# Activity threshold for selective oxidation of a solder alloy

**The result.** A solder consists of host A and solute B. Their oxidation reactions are written per mole of O₂,

$$a\,\mathrm{A}+\mathrm{O_2}\to \mathrm{A}_a\mathrm{O_2},\qquad b\,\mathrm{B}+\mathrm{O_2}\to \mathrm{B}_b\mathrm{O_2},$$

with standard formation energies $\Delta G^\circ_A$ and $\Delta G^\circ_B$ of the pure oxides. At temperature $T$, solute B reduces the oxide of host A when

$$a_B^{\,b} > a_A^{\,a}\,K,\qquad K=\exp\!\left(\frac{\Delta G^\circ_B-\Delta G^\circ_A}{RT}\right). \tag{1}$$

The letters $a$ and $b$ without subscript are stoichiometric coefficients; $a_A$ and $a_B$ are activities in the alloy. The comments below derive (1) and settle what its phrases mean.

## Comment 1, on the premises

Four premises carry the derivation.

1. Temperature $T$ and total pressure $p^\circ=1$ bar are fixed. The Gibbs energy is the sum of the bulk contributions of the phases, and pressure-volume work is the only work.
2. The alloy is one uniform solution in contact with the oxides. Its chemical potentials are $\mu_i=\mu_i^\circ+RT\ln a_i$, where $\mu_i^\circ$ belongs to the pure element $i$ in a stated phase at $T$ and $p^\circ$.
3. Each oxide is a separate pure phase of fixed composition, so its chemical potential equals its standard value.
4. Where oxygen gas enters, it is ideal: $\mu_{O_2}=\mu^\circ_{O_2}+RT\ln(p/p^\circ)$, with $p$ its partial pressure.

The formation energies are then defined by

$$\Delta G^\circ_A=\mu^\circ_{A_aO_2}-a\mu^\circ_A-\mu^\circ_{O_2},\qquad \Delta G^\circ_B=\mu^\circ_{B_bO_2}-b\mu^\circ_B-\mu^\circ_{O_2}. \tag{2}$$

## Comment 2, on "per mole of O₂"

An oxide with the usual formula $\mathrm{M}_x\mathrm{O}_y$ holds $y/2$ moles of O₂ per mole of formula units. Dividing its formation reaction by $y/2$ gives the coefficient and energy that (1) requires:

$$\text{coefficient}=\frac{2x}{y},\qquad \Delta G^\circ=\frac{2}{y}\,\Delta G^\circ_f(\mathrm{M}_x\mathrm{O}_y).$$

A dioxide MO₂ therefore has coefficient 1, and a monoxide MO has coefficient 2 and twice its formation energy per formula unit.

The common oxygen basis makes the oxygen cancel when one reaction is subtracted from the other. Written per mole of metal, the reactions consume $1/a$ and $1/b$ moles of O₂. Their difference leaves $1/b-1/a$ moles of O₂ over, so for $a\neq b$ the difference of energies per mole of metal does not belong to an exchange between metals and oxides alone.

A common factor $s>0$ on both reactions does no harm. It multiplies $a$, $b$ and both energies by $s$, which raises both sides of (1) to the power $s$ and preserves the inequality.

## Comment 3, on "reduces"

Subtracting the oxidation of A from that of B gives the exchange reaction

$$\mathrm{A}_a\mathrm{O_2}+b\,\mathrm{B}\to \mathrm{B}_b\mathrm{O_2}+a\,\mathrm{A}. \tag{3}$$

Let $\xi$ be its extent in moles of O₂ transferred, with no exchange of matter with the gas. At fixed $T$ and pressure, $dG=\sum_i\mu_i\,dn_i$, and the amounts change by $dn_A=a\,d\xi$, $dn_B=-b\,d\xi$, $-d\xi$ for the oxide of A and $+d\xi$ for the oxide of B. Hence

$$\Delta G_{\rm ex}\equiv\frac{dG}{d\xi}=\mu^\circ_{B_bO_2}+a\mu_A-\mu^\circ_{A_aO_2}-b\mu_B .$$

The activities change as the reaction runs, yet no derivative of an activity appears here. Differentiating $G=\sum_i n_i\mu_i$ does produce the extra term $\sum_i n_i\,d\mu_i$, but the Gibbs–Duhem relation makes this term zero in every phase at fixed $T$ and pressure.

Definitions (2) give $\mu^\circ_{B_bO_2}-b\mu^\circ_B=\Delta G^\circ_B+\mu^\circ_{O_2}$ and the corresponding relation for A. The term $\mu^\circ_{O_2}$ cancels, and the activity terms combine:

$$\Delta G_{\rm ex}=\Delta G^\circ_B-\Delta G^\circ_A+RT\ln\frac{a_A^{\,a}}{a_B^{\,b}}. \tag{4}$$

Under premise 1 a spontaneous change lowers $G$. With oxide of A present, reaction (3) is thus driven forward when $\Delta G_{\rm ex}<0$, that is, when

$$RT\ln\frac{a_B^{\,b}}{a_A^{\,a}}>\Delta G^\circ_B-\Delta G^\circ_A .$$

Division by $RT>0$ and exponentiation, which preserves order, give (1). Equality means equilibrium between the alloy and both oxides. The opposite inequality means that A reduces the oxide of B, if that oxide is present.

"Reduces" therefore names the direction of the driving force. Since no rate law is among the premises, (1) sets no time for the reaction.

## Comment 4, on "selective"

The same threshold follows from oxygen pressures. Host A, its oxide and the gas are in equilibrium when $\mu^\circ_{A_aO_2}=a\mu_A+\mu_{O_2}$. Solving for the pressure, and doing the same for B, gives

$$\frac{p_A}{p^\circ}=\frac{e^{\Delta G^\circ_A/RT}}{a_A^{\,a}},\qquad \frac{p_B}{p^\circ}=\frac{e^{\Delta G^\circ_B/RT}}{a_B^{\,b}}. \tag{5}$$

Their ratio reproduces (4):

$$\Delta G_{\rm ex}=RT\ln\frac{p_B}{p_A}. \tag{6}$$

Criterion (1) is therefore the statement $p_B<p_A$.

At an oxygen pressure $p$, the Gibbs energy of oxidation by the gas is $RT\ln(p_A/p)$ for A and $RT\ln(p_B/p)$ for B, per mole of O₂. Two cases separate:

- **For $p_B<p<p_A$** the first is positive and the second negative. The gas oxidises B, while the oxide of A decomposes. Selectivity holds against the gas itself.
- **For $p>p_A$** both are negative, so the gas can oxidise both elements. Yet (4) does not contain $p$, so oxide of A in contact with the alloy is still subject to reduction by B.

In the second case selectivity belongs to the contact between alloy and oxide. It does not state that a surface under continued oxygen supply stays free of the oxide of A.

## Comment 5, on "activity"

An activity has no value until its standard state is named, and the formation energy must use the same state. Suppose the reference for B is changed, for instance from pure liquid to pure solid, so that

$$\mu_B^{\circ\prime}=\mu_B^\circ+RT\ln k .$$

The chemical potential $\mu_B$ itself is unchanged, hence $a_B'=a_B/k$. Definition (2) gives $\Delta G_B^{\circ\prime}=\Delta G_B^\circ-bRT\ln k$. Both sides of (1) are then multiplied by $k^{-b}$, and the verdict stands.

If the activity is converted but the formation energy is not, the left side alone acquires the factor $k^{-b}$. The threshold for $a_B$ is then misplaced by the factor $k$.

## Comment 6, on "pure oxides"

Suppose that a flux dissolves the oxides, or that they dissolve in each other. Premise 3 is then replaced by $\mu=\mu^\circ+RT\ln\alpha$ for each oxide, with activities $\alpha_A$ and $\alpha_B$ referred to the units $\mathrm{A}_a\mathrm{O_2}$ and $\mathrm{B}_b\mathrm{O_2}$. Equation (4) gains the term $RT\ln(\alpha_B/\alpha_A)$, and the criterion becomes

$$a_B^{\,b}>a_A^{\,a}\,K\,\frac{\alpha_B}{\alpha_A}. \tag{7}$$

A flux that lowers $\alpha_B$ at fixed $\alpha_A$ lowers the threshold. One that lowers $\alpha_A$ at fixed $\alpha_B$ raises it. For pure oxides both activities are 1 and (7) returns to (1).

## Comment 7, on "the oxide of host A"

A host may have several oxides, with coefficients $a_j$ and energies $\Delta G^\circ_j$. Each has its own equilibrium pressure with the metal,

$$p_j=p^\circ e^{\Delta G^\circ_j/RT}/a_A^{\,a_j}.$$

By (6), B reduces oxide $j$ to metal when $p_B<p_j$. It reduces all of them to metal when $p_B$ lies below the smallest $p_j$, so that oxide sets the threshold. At $a_A=1$ it is the one with the most negative energy per mole of O₂. At $a_A<1$ the exponents $a_j$ also enter the ranking.

## Comment 8, on "threshold"

Criterion (1) looks like a bound on $a_B$ alone, but adding B also changes $a_A$. Let $x$ be the mole fraction of B, and define

$$f(x)=b\ln a_B-a\ln a_A .$$

Criterion (1) reads $f(x)>\ln K$. The Gibbs–Duhem relation $(1-x)\,d\ln a_A+x\,d\ln a_B=0$ gives

$$f'(x)=\left(b+\frac{a\,x}{1-x}\right)\frac{d\ln a_B}{dx}. \tag{8}$$

Assume that the solution is stable against demixing at every $x$, with $d\ln a_B/dx>0$. Then $f$ increases. It tends to $-\infty$ as $x\to0$, where $a_B\to0$ and $a_A\to1$, and to $+\infty$ as $x\to1$. It therefore crosses $\ln K$ once, at a composition $x^*$, and B reduces the oxide of A exactly when $x>x^*$.

A regular solution makes $x^*$ explicit. Its Gibbs energy of mixing is

$$G_{\rm mix}=RT\left[n_A\ln(1-x)+n_B\ln x+\omega\,\frac{n_An_B}{n_A+n_B}\right],$$

with a dimensionless interaction parameter $\omega$. Differentiation with respect to $n_B$ and $n_A$ gives

$$a_B=x\,e^{\omega(1-x)^2},\qquad a_A=(1-x)\,e^{\omega x^2}. \tag{9}$$

Here $d\ln a_B/dx=[1-2\omega x(1-x)]/x$. Since $x(1-x)\le 1/4$, this is positive for all $0<x<1$ when $0\le\omega<2$, which secures the stability assumption.

Inserting (9) into $a_B^{\,b}=a_A^{\,a}K$ and taking the $b$-th root gives

$$\frac{x^*}{K^{1/b}e^{-\omega}}=\left[(1-x^*)e^{\omega x^{*2}}\right]^{a/b}e^{\omega-\omega(1-x^*)^2}.$$

As $K\to0$, the monotonic $f$ forces $x^*\to0$, and the right side tends to 1. Hence

$$x^*\to K^{1/b}\,e^{-\omega}\qquad(K\to0). \tag{10}$$

A positive $\omega$ raises the activity of dilute B and so lowers the mole fraction required.

## Comment 9, on how much oxide can be reduced

Reaction (3) consumes B, so passing the threshold at the start does not settle how far it runs. Start with $n_A$ and $n_B$ moles in the alloy, $n=n_A+n_B$. After extent $\xi$,

$$x(\xi)=\frac{n_B-b\xi}{n+(a-b)\xi}.$$

The derivative of this fraction has the sign of $-[b(1-x)+ax]$ and is negative, so $x$ falls steadily. The driving force vanishes at $x=x^*$. Solving $x(\xi)=x^*$ gives the capacity

$$\xi^*=\frac{n_B-x^*n}{b(1-x^*)+a\,x^*}. \tag{11}$$

An initial amount of oxide $\mathrm{A}_a\mathrm{O_2}$ smaller than $\xi^*$ is consumed completely at equilibrium. With a larger amount, the reaction stops at $x^*$ and both oxides remain.

## Comment 10, a numerical illustration: zinc in Sn-9Zn at 220 °C

**Model.** Host A stands for tin and solute B for zinc, with atomic masses 118.71 and 65.38 amu. The alloy holds 9 mass percent of B and is treated as one liquid regular solution with the assumed parameter $\omega=$ 1. The model oxides are AO₂ and BO, so $a=1$ and $b=2$. Their assumed formation energies at this temperature, referred to the pure liquid metals, are $\Delta G^\circ_A=$ −480 kJ and $\Delta G^\circ_B=$ −600 kJ per mole of O₂. The thresholds below are therefore those of the model solder.

**Activities.** Dividing the mass fractions by the atomic masses gives a mole fraction $x=$ 0.152. Equations (9) then give $a_B=$ 0.312 and $a_A=$ 0.868.

**Threshold.** The exponential factor is $K=$ 1.95 × 10⁻¹³. At the present host activity, (1) requires

$$a_B>\sqrt{a_A K},$$

whose right side is 4.11 × 10⁻⁷. The solute activity exceeds it, so B reduces the oxide of A. Equation (4) gives a driving force $\Delta G_{\rm ex}=$ −111 kJ per mole of O₂.

**Dependence on the assumed energies.** With the activities held fixed, (4) stays negative as long as $\Delta G^\circ_B-\Delta G^\circ_A$ lies below $RT\ln(a_B^2/a_A)=$ −8.96 kJ per mole of O₂. The assumed difference is −120 kJ per mole of O₂.

**Oxygen pressures.** Equations (5) give $p_A=$ 1.66 × 10⁻⁵¹ bar and $p_B=$ 2.88 × 10⁻⁶³ bar. At $p_A$ the ideal-gas law assigns one O₂ molecule to a volume of 4.09 × 10²⁵ m³. The pressure serves here as a label for the oxygen potential, and the exchange criterion (4) needs no gas.

The equilibrium oxygen pressures $p_A$ and $p_B$ are plotted against the mole fraction $x$ of B in the alloy, at 220 °C with $\omega=$ 1 and the assumed formation energies held fixed. On this scale $p_A$ is nearly level while $p_B$ falls steeply, and the two cross at the threshold $x^*$. To the right of the crossing $p_B<p_A$, so B reduces the oxide of A, and the model solder lies far inside this region.

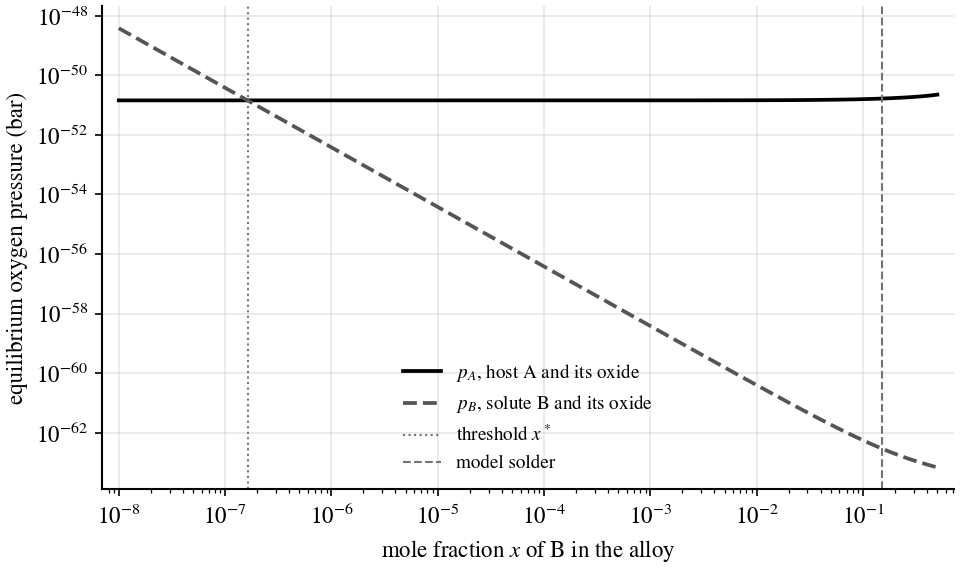

**Capacity.** The root of $f(x)=\ln K$ is $x^*=$ 1.62 × 10⁻⁷. For 1 mg of solder, (11) gives $\xi^*=$ 6.88 × 10⁻⁷ mol of AO₂. Let the solder initially carry 1.0 × 10⁻⁸ mol of AO₂, with no further oxygen supplied. This is less than $\xi^*$, so the oxide is consumed completely at equilibrium. The mole fraction of B ends at 0.150, still above $x^*$.